Cu²⁺ in CaO: warping and the A₂ weight from vibronic data

I model the ion as an orbital doublet (θ, ε) in cubic symmetry, coupled to one e mode with coordinates ρ(cos φ, sin φ), without spin or strain. Pauli matrices act on (θ, ε). In the ground vibronic doublet, σz and σx are reduced by q, and σy by p.

My data, made up for the exercise, have independent standard errors:

q = 0.486 ± 0.001
p = 0 ± 0.001
First singlet above the doublet: Δ = 0.31 ± 0.01 cm⁻¹
Second singlet above the doublet: D = 187 ± 2 cm⁻¹

The A₂ weight

Symmetry gives the doublet the form

Ψθ = θ(a − u) + ε(v + b), Ψε = θ(v − b) + ε(a + u).

The real vibrational functions a (A₁), b (A₂) and u, v (E) are orthogonal, with squared norms f₁, f₂, fE/2, fE/2 adding to 1. Hence

q = ∫[(a − u)² − (v + b)²] = f₁ − f₂,
p = ∫[a² − u² − v² + b²] = f₁ + f₂ − fE,
2q − p = 1 − 4f₂.

With linear coupling to one harmonic mode, the doublet has pseudo-angular momentum ±1/2 and consists of vibrational angular momenta 0 and ±1. An A₂ function needs sin 3nφ with n ≥ 1, so f₂ = 0, which is Ham's relation q = (1 + p)/2. My data give

f₂ = (1 + p − 2q)/4 = 0.0070,
err(f₂) = √[err(p)² + 4 err(q)²]/4 = 0.0006.

They violate Ham's relation by 12.5 standard errors.

Inferring the warping

I freeze ρ and keep the lower sheet of the coupling Vρ(−σz cos φ + σx sin φ), V > 0:

Ψ = χ(φ)[θ cos(φ/2) − ε sin(φ/2)], χ(φ + 2π) = −χ(φ),
H = −α d²/dφ² − β cos 3φ.

The electronic factor is real, so p = 0, consistent with the data. With x = β/α and basis exp[i(3n + 1/2)φ], H/α has diagonal elements (3n + 1/2)² and neighbouring elements −x/2. I keep |n| ≤ 5. The normalized lowest eigenvector cₙ gives Ψθ through χ = Σcₙ cos[(3n + 1/2)φ]/√π. Its A₂ part is b = Σcₙ sin(3nφ)/(2√π), so

f₂ = (1/4) Σ (cₙ − c₋ₙ)², summed over n ≥ 1.

Replacing 1/2 by 3/2 in the basis gives the singlets, and thus Δ = αd₁(x), D = αd₂(x). Reversing β sends cₙ to (−1)ⁿcₙ and preserves the levels and f₂. Its sign is therefore undetermined, and I take β > 0.

I solve d₁/d₂ = Δ/D for x by iteration from the trial values 20.0 and 20.2, then set α = D/d₂ and β = xα. At the solution, the slopes are s = d ln d₁/d ln x = −3.38 and t = d ln d₂/d ln x = 0.673. Linearizing,

δln Δ = δln α + s δln x, δln D = δln α + t δln x,

which inverts to

δln x = (δln D − δln Δ)/(t − s),
δln α = (t δln Δ − s δln D)/(t − s),
δln β = [(t − 1) δln Δ + (1 − s) δln D]/(t − s).

Adding the independent contributions in quadrature, I obtain the model's parameters:

x = 19.83 ± 0.17,
α = 11.80 ± 0.12 cm⁻¹,
β = 233.9 ± 2.8 cm⁻¹.

Cross-check

These parameters, obtained without q, predict f₂ = 0.00716 ± 0.00002, the error being |df₂/dx| err(x). This agrees with the value from q and p within its standard error, and gives q = 1/2 − 2f₂ = 0.4857.

The reverse inference is ambiguous. The weight vanishes at x = 0 and reaches 0.0082 at x = 11, above its value at my solution. By continuity a weaker warping, below x = 11, yields the same f₂, q and p, so I need the level spacings to fix x.

The ambiguity of the reverse inference shows when I plot the model's f₂, which depends on x alone, against the warping, with the value 0.0070 ± 0.0006 from q and p as horizontal lines. The curve rises from zero, passes through a maximum and falls again, so it crosses that value twice. The vertical line at x = 19.83, obtained from Δ/D, selects the falling branch and meets the curve within one standard error of the data.

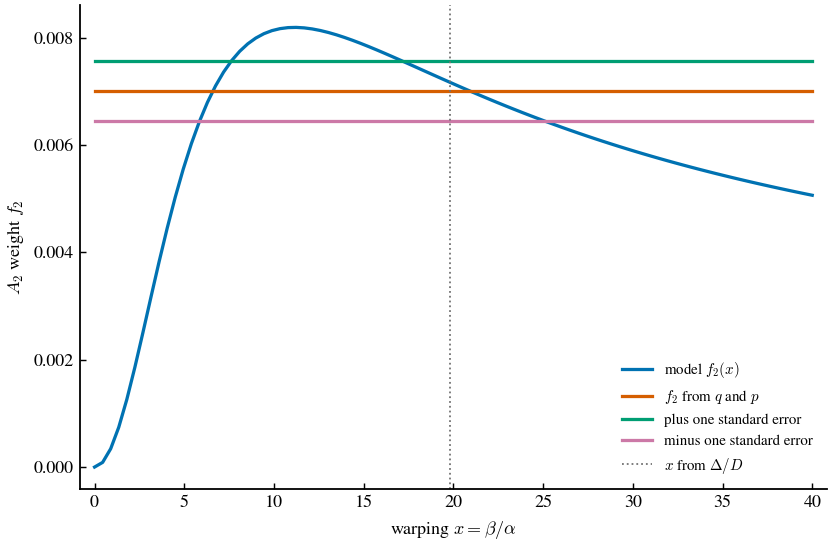

